# The third-order DFTB energy and its Hamiltonian shift

Density-functional tight binding (DFTB) expands the energy about a reference of neutral atoms, and DFTB3 carries the expansion to third order in the atomic charges. Atomic units (hartree, bohr) are used unless another unit is named.

Atoms $a,b,c$ at fixed positions carry real, normalised basis functions $\mu,\nu$ with overlap matrix $S$. Orbitals with real coefficients $C_{\mu i}$ and fixed occupations $n_i$ define the density matrix and the Mulliken populations,

$$P_{\mu\nu}=\sum_i n_iC_{\mu i}C_{\nu i},\qquad q_a=\sum_{\mu\in a}\sum_\nu P_{\mu\nu}S_{\mu\nu}. \tag{1}$$

With $q_a^0$ the population of the neutral atom, $\Delta q_a=q_a-q_a^0$ counts **excess electrons** and is positive on an anion. The energy is taken to have the form

$$E=\sum_{\mu\nu}P_{\mu\nu}H^0_{\mu\nu}+E_{\rm ch}(\Delta q)+E_{\rm rep}. \tag{2}$$

The symmetric matrix $H^0$ and the term $E_{\rm rep}$ belong to the neutral reference and do not depend on the coefficients. The first and last terms of (2) contain the energy through first order in the charge fluctuation, so the charging energy $E_{\rm ch}$ and its first derivatives vanish at $\Delta q=0$.

Each atom has two parameters, the derivatives of its free-atom energy with respect to its electron number at neutrality: the Hubbard parameter $U_a=d^2E_a/dq_a^2$ and the Hubbard derivative $U_a^d=d^3E_a/dq_a^3$. Sums over atoms are unrestricted and include equal indices.

## Problem 1. The interaction kernel

Let an excess electron on atom $a$ be spread over the normalised cloud $\tau_a^3e^{-\tau_ar}/8\pi$, and let $\gamma_{ab}$ be the Coulomb integral between two such clouds whose centres are a distance $R$ apart. Fix $\tau_a$ by requiring $\gamma_{aa}=U_a$, and find $\gamma_{ab}$ in closed form for equal exponents.

**Solution.** The Fourier transform of a cloud is $f_a(k)=\tau_a^4/(\tau_a^2+k^2)^2$, and that of $1/r$ is $4\pi/k^2$. Integration over the directions of the wave vector leaves

$$\gamma_{ab}=\frac2\pi\int_0^\infty f_a(k)\,f_b(k)\,\frac{\sin kR}{kR}\,dk. \tag{3}$$

Put $\tau_a=\tau_b=\tau$ and $k=\tau u$. At $R=0$ the integral $\int_0^\infty(1+u^2)^{-4}du=5\pi/32$ gives $\gamma_{aa}=5\tau/16$, and therefore

$$\tau_a=\frac{16}{5}U_a. \tag{4}$$

For $R>0$ write $x=\tau R$. Then (3) becomes the principal-value integral

$$\gamma_{ab}=\frac1{\pi R}\,\mathrm{Im}\;\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{e^{iux}\,du}{u(1+u^2)^4}.$$

Close the contour in the upper half-plane. The pole at $u=0$ contributes $i\pi$, and the fourth-order pole at $u=i$ contributes $2\pi i$ times the residue

$$\frac16\frac{d^3}{du^3}\frac{e^{iux}}{u(u+i)^4}\bigg|_{u=i}=-\frac{e^{-x}}2\left(1+\frac{11x}{16}+\frac{3x^2}{16}+\frac{x^3}{48}\right).$$

Hence

$$\gamma_{ab}=\frac1R\left[1-e^{-x}\left(1+\frac{11x}{16}+\frac{3x^2}{16}+\frac{x^3}{48}\right)\right], \tag{5}$$

which tends to $U$ as $R\to0$ and behaves as $1/R$ at large distance. By (4), the Hubbard parameter sets both the one-centre interaction and the size of the cloud. A change of $U_a$ therefore changes the interaction of atom $a$ with the other atoms as well.

## Problem 2. The third-order energy

Let the kernel depend on the charges through the replacement $U_a\to U_a+U_a^d\Delta q_a$. Charge the system along the straight path $\lambda\Delta q$, with $0\le\lambda\le1$, and adopt as the premise of the model that the curvature of the energy along this path is

$$\frac{d^2E_{\rm ch}(\lambda\Delta q)}{d\lambda^2}=\sum_{ab}\Delta q_a\Delta q_b\,\gamma_{ab}(\lambda\Delta q). \tag{6}$$

Find $E_{\rm ch}$ through third order in the charges.

**Solution.** The value and the slope of $E_{\rm ch}$ vanish at $\lambda=0$, so an integration by parts gives

$$E_{\rm ch}(\Delta q)=\int_0^1(1-\lambda)\,\frac{d^2E_{\rm ch}(\lambda\Delta q)}{d\lambda^2}\,d\lambda. \tag{7}$$

For $a\ne b$ the kernel depends on the two charges through $U_a$ and $U_b$. To first order the chain rule yields

$$\gamma_{ab}(\lambda\Delta q)=\gamma_{ab}+\lambda\,(G_{ab}\Delta q_a+G_{ba}\Delta q_b), \tag{8}$$

where $G_{ab}=(\partial\gamma_{ab}/\partial U_a)U_a^d$. From here on $\gamma_{ab}$ without an argument, and its derivatives, are evaluated for neutral atoms.

For $a=b$ there is a single charge, and $\gamma_{aa}(\lambda\Delta q)=U_a+\lambda U_a^d\Delta q_a$. The bracket in (8) then reads $2G_{aa}\Delta q_a$, so (8) covers both cases with the definitions

$$G_{ab}=\frac{\partial\gamma_{ab}}{\partial U_a}\,U_a^d\quad(a\ne b),\qquad G_{aa}=\frac12U_a^d. \tag{9}$$

Insert (8) into (6) and (7). Since $\int_0^1(1-\lambda)\,d\lambda=1/2$ and $\int_0^1\lambda(1-\lambda)\,d\lambda=1/6$, the result is $E_{\rm ch}=E_2+E_3$, with

$$E_2=\frac12\sum_{ab}\Delta q_a\Delta q_b\,\gamma_{ab},\qquad E_3=\frac16\sum_{ab}\Delta q_a\Delta q_b\,(G_{ab}\Delta q_a+G_{ba}\Delta q_b).$$

Exchanging the labels $a$ and $b$ shows that the two parts of $E_3$ are equal:

$$\boxed{E_3=\frac13\sum_{ab}\Delta q_a^2\,\Delta q_b\,G_{ab}} \tag{10}$$

The one-centre term is $U_a^d\Delta q_a^3/6$, the cubic term of the Taylor series of the free atom. Inserting the kernel at the final charges directly into $E_2$ would replace the weight $1/6$ by $1/2$. That would give three times (10) and contradict the definition of $U_a^d$ as a third derivative.

## Problem 3. The two-centre coefficient

Express $G_{ab}$ for $a\ne b$ as an integral. Evaluate it for two atoms of the same element and find its limits at small and large distance.

**Solution.** Differentiate (3) under the integral sign, using $d\tau_a/dU_a=16/5$:

$$G_{ab}=\frac{32\,U_a^d}{5\pi}\int_0^\infty\frac{4\tau_a^3k^2}{(\tau_a^2+k^2)^3}\,f_b(k)\,\frac{\sin kR}{kR}\,dk. \tag{11}$$

The first index marks the atom whose cloud changes size. For unlike atoms $G_{ab}$ and $G_{ba}$ differ in general, although $\gamma_{ab}=\gamma_{ba}$.

The kernel is symmetric in $\tau_a$ and $\tau_b$. At $\tau_a=\tau_b$ its derivative with respect to one exponent is therefore half the derivative of (5) with respect to the common exponent. The latter is

$$\frac{d\gamma_{ab}}{d\tau}=e^{-x}\left(\frac5{16}+\frac{5x}{16}+\frac{x^2}8+\frac{x^3}{48}\right),$$

and multiplication by $\tfrac12\cdot\tfrac{16}5U^d$ gives

$$G_{ab}=\frac{U^d}2\,e^{-x}\left(1+x+\frac{2x^2}5+\frac{x^3}{15}\right). \tag{12}$$

As $R\to0$ this tends to $U^d/2$, the one-centre value in (9). At large distance it decays exponentially, because the $1/R$ tail of (5) does not depend on $U$.

## Problem 4. The Hamiltonian shift

(a) Make (2) stationary with respect to the coefficients of normalised orbitals, and find the Hamiltonian matrix. (b) Express the energy through the orbital levels.

**Solution.** (a) Define $V_a=\partial E_{\rm ch}/\partial q_a$. In (10) a given charge occurs both in the squared factor and in the linear factor, so

$$V_a=\sum_c\left(\gamma_{ac}\Delta q_c+\frac23\Delta q_a\Delta q_c\,G_{ac}+\frac13\Delta q_c^2\,G_{ca}\right). \tag{13}$$

Let $\theta_{c\mu}$ be 1 if the function $\mu$ lies on atom $c$, and 0 otherwise. From (1),

$$\frac{\partial q_c}{\partial C_{\mu i}}=n_i\sum_\nu(\theta_{c\mu}+\theta_{c\nu})\,S_{\mu\nu}C_{\nu i}.$$

The chain rule now gives $\partial E/\partial C_{\mu i}=2n_i\sum_\nu H_{\mu\nu}C_{\nu i}$, where

$$H_{\mu\nu}=H^0_{\mu\nu}+\frac12S_{\mu\nu}(V_a+V_b),\qquad \mu\in a,\ \nu\in b. \tag{14}$$

Impose the normalisation $\sum_{\mu\nu}C_{\mu i}S_{\mu\nu}C_{\nu i}=1$ with the Lagrange multiplier $n_i\varepsilon_i$. Each occupied orbital then satisfies

$$\sum_\nu(H_{\mu\nu}-\varepsilon_iS_{\mu\nu})\,C_{\nu i}=0. \tag{15}$$

Insertion of (13) into (14) splits the matrix into $H=H^0+\Delta H^{(2)}+\Delta H^{(3)}$, with

$$\Delta H^{(2)}_{\mu\nu}=\frac12S_{\mu\nu}\sum_c\Delta q_c\,(\gamma_{ac}+\gamma_{bc}),$$

$$\boxed{\Delta H^{(3)}_{\mu\nu}=S_{\mu\nu}\sum_c\Delta q_c\left[\frac{\Delta q_aG_{ac}+\Delta q_bG_{bc}}3+\frac{\Delta q_c\,(G_{ca}+G_{cb})}6\right]} \tag{16}$$

The shift is unchanged when $(\mu,a)$ and $(\nu,b)$ are exchanged, so $H$ is symmetric even when $G$ is not. Because $H$ depends on the charges, (1) and (15) must be solved self-consistently.

(b) Multiply (15) by $n_iC_{\mu i}$ and sum over $\mu$ and $i$. With (1) and (14),

$$\sum_in_i\varepsilon_i=\sum_{\mu\nu}P_{\mu\nu}H^0_{\mu\nu}+\sum_aV_aq_a.$$

The terms $E_2$ and $E_3$ are homogeneous in $\Delta q$, of degrees 2 and 3, so Euler's theorem gives $\sum_aV_a\Delta q_a=2E_2+3E_3$. Eliminating $H^0$ from (2) leaves

$$E=\sum_in_i\varepsilon_i-\sum_aV_aq_a^0-E_2-2E_3+E_{\rm rep}. \tag{17}$$

## Problem 5. Parameters for hydrogen

Assume the following model atom. A fixed proton holds $N$ electrons, $0<N\le2$, shared equally between the two spins in the orbital $\varphi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. The energy is the sum of the kinetic, nuclear and Hartree energies of the density $\rho=N\varphi^2$ and the local exchange energy

$$E_x=-\frac34\left(\frac3\pi\right)^{1/3}\int\rho^{4/3}\,d^3r,$$

with no correlation term. The exponent $\zeta$ minimises the energy at each $N$. Find the level $\varepsilon^0$ of the neutral atom, $U$ and $U^d$. All numbers that follow belong to this model.

**Solution.** The kinetic and nuclear energies are $N\zeta^2/2$ and $-N\zeta$. The density $\varphi^2$ has the form of the cloud in Problem 1 with exponent $2\zeta$, so the Hartree energy is $\tfrac12N^2\cdot5\zeta/8$. With $\int\varphi^{8/3}d^3r=27\zeta/(64\pi^{1/3})$, the total is

$$E(N,\zeta)=\frac{N\zeta^2}2-N\zeta+\frac5{16}N^2\zeta-\kappa N^{4/3}\zeta,\qquad \kappa=\frac{81}{256}\left(\frac3{\pi^2}\right)^{1/3}, \tag{18}$$

and $\kappa$ equals 0.2127. This is a parabola in $\zeta$, whose minimum lies at $\zeta=z(N)$:

$$z(N)=1-\frac{5N}{16}+\kappa N^{1/3},\qquad E(N)=-\frac N2\,z(N)^2. \tag{19}$$

Since the energy is stationary in $\zeta$, the slope $dE/dN$ equals the partial derivative of (18) at fixed $\zeta$. That derivative is the expectation value of the Kohn–Sham Hamiltonian in $\varphi$, so the orbital level is

$$\varepsilon(N)=\frac{dE}{dN}=-\frac{z^2}2-Nzz', \tag{20}$$

where a prime denotes $d/dN$. At $N=1$,

$$z=\frac{11}{16}+\kappa,\qquad z'=-\frac5{16}+\frac\kappa3,\qquad z''=-\frac{2\kappa}9,\qquad z'''=\frac{10\kappa}{27}.$$

Equation (20) and its first two derivatives, taken at $N=1$, supply the parameters.

| Parameter | Expression | Value (hartree) |
|---|---|---|
| $\varepsilon^0$ | $-z^2/2-zz'$ | -0.1877 |
| $U$ | $-2zz'-(z')^2-zz''$ | 0.4192 |
| $U^d$ | $-3(z')^2-3zz''-3z'z''-zz'''$ | -0.1526 |

If $\zeta$ were frozen at $z(1)$, the third derivative of (18) would be $8\kappa z(1)/27$, which is positive and equals 0.0567 hartree. The negative sign of $U^d$ thus comes from the relaxation of the orbital. The orbital expands as charge is added: its exponent falls from 0.900 per bohr at $N=1$ to 0.643 per bohr at $N=2$.

## Problem 6. The H⁻ anion

(a) Apply DFTB3 to H⁻ with one basis function and $H^0=\varepsilon^0$. Find the level $\varepsilon$ and the energy $\Delta E$ of the anion relative to the neutral reference atom. (b) Compare the second-order and third-order results with the unexpanded model. (c) Refer the energy of the anion to the model atom with a fully spin-polarised electron.

**Solution.** (a) With a single function, $S=1$ and normalisation fixes $C^2=1$. The occupation is 2 and $q^0=1$, so the self-consistent charge is $\Delta q=1$. All atom indices in (16) coincide, and

$$\Delta H^{(3)}=\Delta q^2\left(\frac23+\frac13\right)G_{aa}=\frac12U^d\Delta q^2.$$

This is the derivative of the one-centre energy $U^d\Delta q^3/6$. The second-order shift is $U\Delta q$. In (2) the first term changes from $\varepsilon^0$ to $2\varepsilon^0$ when the electron is added, and $E_{\rm rep}$ cancels in the difference. Therefore

$$\boxed{\varepsilon=\varepsilon^0+U+\frac{U^d}2,\qquad \Delta E=\varepsilon^0+\frac U2+\frac{U^d}6} \tag{21}$$

Equation (17) leads to the same energy. With $V=U+U^d/2$ it gives

$$E-E_{\rm rep}=2\varepsilon-V-\frac U2-\frac{U^d}3=2\varepsilon^0+\frac U2+\frac{U^d}6.$$

The third-order contribution is -0.692 eV to the energy and -2.076 eV to the level.

(b) The second-order results follow from (21) by dropping $U^d$. The unexpanded model gives $\Delta E=E(2)-E(1)$ from (19) and the level $\varepsilon(2)$ from (20).

| Treatment | $\Delta E$ (eV) | Level of H⁻ (eV) |
|---|---|---|
| Second order | 0.595 | 6.30 |
| Third order (DFTB3) | -0.097 | 4.22 |
| Unexpanded model | -0.225 | 3.75 |

The third-order term reduces the deviation from the unexpanded model by a factor of 6.4 for the energy and 5.4 for the level. It also changes the sign of $\Delta E$. At second order the anion lies above the reference atom, whereas in DFTB3 and in the unexpanded model it lies below.

Both expansions follow the unexpanded energy near neutrality, but the second-order parabola rises too steeply toward the anion and crosses zero before $N=2$, while the third-order curve stays below zero and ends only 0.13 eV above the unexpanded one. The curves show $E(N)-E(1)$ of the model atom from (19) and its expansions through second and third order in $\Delta q=N-1$, with $\varepsilon^0$, $U$ and $U^d$ fixed at their values for $N=1$.

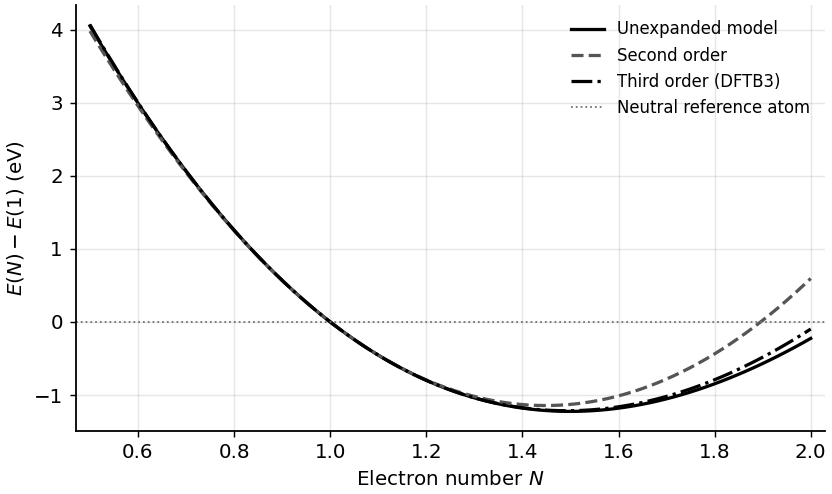

(c) The reference atom has half an electron of each spin. The spin-scaling relation of exchange,

$$E_x[\rho_\uparrow,\rho_\downarrow]=\tfrac12E_x[2\rho_\uparrow]+\tfrac12E_x[2\rho_\downarrow],$$

replaces $\kappa$ by $2^{1/3}\kappa$ for a fully polarised density. By (19) the polarised atom has the energy $-\tfrac12\left(\tfrac{11}{16}+2^{1/3}\kappa\right)^2$, which is 1.40 eV below the reference. The H⁻ anion of the model therefore lies above the polarised atom, by 1.30 eV in DFTB3 and by 1.17 eV without the expansion.